**Target current across a Bragg gap**

Dear colleague,

The target current at normal incidence dips where the crystal has a Bragg gap. Below I derive the shape of that dip, its depth at midgap, and the relation between the extrema of $dI/dE$ and the band edges.

## Premises and conventions

1. The crystal fills $z>0$. A monochromatic beam of current $I_0$ arrives along $+z$ with kinetic energy $E$, measured from the vacuum level.
2. The only electrons that leave the target are those reflected elastically into the specular beam. All currents are counted as magnitudes.
3. Inside the crystal the potential is
$$V(z)=-U_0-iV_i+V_g e^{igz}+V_g^* e^{-igz},\qquad V_i>0 .$$
With the time factor $e^{-iEt/\hbar}$, the term $-iV_i$ removes electrons.
4. Two waves are kept, $\psi=A e^{ikz}+B e^{i(k-g)z}$, with $k=g/2+q$. The kinetic energies are taken to first order in $q$, and the speeds of the two waves to zeroth order.
5. The surface barrier passes both waves without reflection or loss.
6. $I_0$, $U_0$, $V_i$ and $V_g$ do not vary over the gap.

By premise 2, the target current is what is not reflected:
$$I_{\rm target}=I_0-I_{\rm refl}.$$
The two waves travel at speeds $\pm v$ with $v=\hbar g/2m$, so they carry currents proportional to $|A|^2$ and $|B|^2$. The barrier changes neither current, hence $I_{\rm refl}/I_0=|B/A|^2$.

## The amplitude ratio

Insert $\psi$ into the Schrödinger equation and collect the coefficients of the two waves. Define
$$E_0=\frac{\hbar^2(g/2)^2}{2m}-U_0,\qquad \Delta=E-E_0+iV_i .$$
To first order in $q$ the kinetic energies are $\hbar^2(g/2)^2/2m\pm\hbar vq$, which gives
$$(\hbar vq-\Delta)A+V_gB=0,\qquad V_g^*A+(-\hbar vq-\Delta)B=0 .$$

Now define $r$ by $V_gB/A=|V_g|\,r$, so that $|r|=|B/A|$. Dividing the first equation by $A$ and the second by $B$ gives
$$|V_g|\,r=\Delta-\hbar vq,\qquad \frac{|V_g|}{r}=\Delta+\hbar vq .$$
Their sum contains no $q$. With $\eta=\Delta/|V_g|$ it reads
$$r+\frac1r=2\eta\quad\Longrightarrow\quad r=\eta\mp\sqrt{\eta^2-1}.$$

The two roots have product 1, so a rule is needed to choose between them. Write $r=e^{-w}$ with $w=u+i\varphi$. Then $\eta=\cosh w$, and the difference of the two equations gives $\hbar vq=|V_g|\sinh w$. With
$$\varepsilon=\frac{E-E_0}{|V_g|},\qquad x=\frac{V_i}{|V_g|},$$
the real and imaginary parts of $\eta$ are
$$\varepsilon=\cosh u\cos\varphi,\qquad x=\sinh u\sin\varphi .$$
The wave must decay into the crystal, so ${\rm Im}\,q>0$. Since ${\rm Im}\sinh w=\cosh u\sin\varphi$, this requires $\sin\varphi>0$. As $x>0$, it follows that $u>0$, which means $|r|=e^{-u}<1$. The physical root is therefore the one of smaller modulus, and
$$\boxed{I_{\rm target}=I_0\left(1-|r|^2\right),\quad r=\eta\mp\sqrt{\eta^2-1},\quad |r|<1}$$

## The curve in real form

Let $s=\sinh^2u$. Eliminating $\varphi$ with $\cos^2\varphi+\sin^2\varphi=1$ gives
$$\frac{\varepsilon^2}{1+s}+\frac{x^2}{s}=1
\quad\Longrightarrow\quad
\varepsilon^2=\frac{(1+s)(s-x^2)}{s}=1-x^2+s-\frac{x^2}{s}.$$
This is a quadratic equation for $s$. Its positive root is
$$s=\tfrac12\left[\varepsilon^2+x^2-1+\sqrt{(\varepsilon^2+x^2-1)^2+4x^2}\right],$$
and the reflected amplitude follows from $|r|=e^{-u}=\sqrt{1+s}-\sqrt s$.

The current depends on $\varepsilon^2$, so the dip is symmetric about $E_0$. Moreover $\varepsilon^2$ increases with $s$, and $|r|$ decreases with $s$. The current is therefore lowest at $\varepsilon=0$, where $s=x^2$:
$$|r|_{\rm mid}=\sqrt{1+x^2}-x,\qquad
\frac{I_{\rm mid}}{I_0}=2x\left(\sqrt{1+x^2}-x\right).$$

## Where the slope is extremal

Without absorption, $(\hbar vq)^2=|V_g|^2(\varepsilon^2-1)$. Then $q$ is imaginary for $|\varepsilon|<1$, and the band edges are $E_0\pm|V_g|$. I keep this definition of the edges when $V_i>0$.

Let $T=I_{\rm target}/I_0=1-e^{-2u}$ and take $\varepsilon>0$. From $ds=2\sinh u\cosh u\,du$ and from the relation between $\varepsilon^2$ and $s$,
$$\frac{dT}{ds}=\frac{e^{-2u}}{\sqrt{s(1+s)}},\qquad
\frac{ds}{d\varepsilon}=\frac{2\varepsilon s^2}{s^2+x^2}.$$
Multiply these and insert $\varepsilon=\sqrt{(1+s)(s-x^2)/s}$:
$$\frac{dT}{d\varepsilon}=\frac{2e^{-2u}\,s\sqrt{s-x^2}}{s^2+x^2}.$$
Setting the logarithmic derivative with respect to $s$ to zero, and multiplying by $s$, gives
$$G(s)=1+\frac{s}{2(s-x^2)}-\frac{2s^2}{s^2+x^2}-\sqrt{\frac{s}{1+s}}=0 .$$

Every $s$-dependent term of $G$ decreases for $s>x^2$. $G$ tends to $+\infty$ as $s\to x^2$ and to $-3/2$ as $s\to\infty$. There is thus one root $s_*$, and it is a maximum of the slope. By symmetry the slope has one minimum, at the mirror energy. The extrema lie at
$$E_\pm=E_0\pm|V_g|\,\varepsilon_*,\qquad \varepsilon_*=\sqrt{\frac{(1+s_*)(s_*-x^2)}{s_*}} .$$

For weak absorption, put $s=x\sigma$ and let $x\to0$ at fixed $\sigma$. The condition $G=0$ becomes
$$\frac32=\frac{2\sigma^2}{\sigma^2+1},\qquad \sigma=\sqrt3 .$$
Then $\varepsilon_*^2-1\to x(\sigma-1/\sigma)=2x/\sqrt3$, so to leading order
$$\varepsilon_*=1+\frac{x}{\sqrt3}.$$
The extrema of $dI/dE$ thus mark the band edges in the limit $V_i\to0$. At finite $V_i$, the edges are obtained from the extrema through $\varepsilon_*$.

## Illustration: a model for W(110) below 20 eV

All material parameters here are assumed, so the results belong to the model and not to tungsten. The lattice is assumed body-centred cubic with $a=$ 3.2 Å and an unreconstructed (110) surface. I further assume $U_0=$ 15 eV, $|V_g|=$ 2.5 eV and $V_i=$ 0.5 eV.

**Beams.** The surface mesh is a centred rectangle of sides $a$ and $\sqrt2a$. Its shortest reciprocal vector has length $(2\pi/a)\sqrt{3/2}$. At normal incidence the first non-specular beam can leave the crystal at 22.0 eV, above the range considered, so the specular beam is the only elastic beam that emerges.

**Gap centre.** The layer spacing is $d=a/\sqrt2=$ 2.26 Å. I take the second-order reflection, $g=4\pi/d$. Then $\hbar^2(g/2)^2/2m=$ 29.4 eV and $E_0=$ 14.38 eV.

**Dropped term.** Since $(\hbar vq)^2=|V_g|^2(\eta^2-1)$, the omitted kinetic term $\hbar^2q^2/2m$ has the midgap modulus
$$\frac{|V_g|^2(1+x^2)}{4\,\hbar^2(g/2)^2/2m},$$
which is 0.055 eV, less than a twentieth of $|V_g|$.

**Current.** Here $x=$ 0.20, so $|r|_{\rm mid}=$ 0.820. The root of $G$ is $s_*=$ 0.236, which gives $\varepsilon_*=$ 1.013.

| Point on the curve | $E$ (eV) | $I_{\rm target}/I_0$ |
|---|---:|---:|
| minimum of $dI/dE$ | 11.84 | 0.608 |
| lower band edge | 11.88 | 0.597 |
| midgap | 14.38 | 0.328 |
| upper band edge | 16.88 | 0.597 |
| maximum of $dI/dE$ | 16.91 | 0.608 |

Each extremum lies 33 meV outside its band edge. The leading weak-absorption term alone would give 290 meV, so at this $x$ the full root of $G$ is the one to use. Half the separation of the two extrema, divided by $\varepsilon_*$, returns $|V_g|=$ 2.5 eV.

The dip becomes shallower and its flanks less steep as $V_i$ grows, while its minimum stays at $E_0$. The curves show $I_{\rm target}/I_0$ against $E$ for three values of $V_i$, with $a=$ 3.2 Å, $U_0=$ 15 eV and $|V_g|=$ 2.5 eV held fixed; the vertical lines mark the band edges.

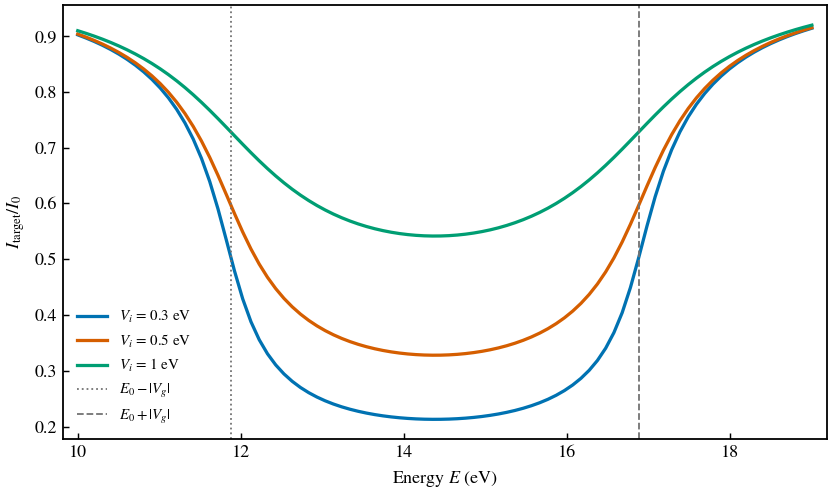

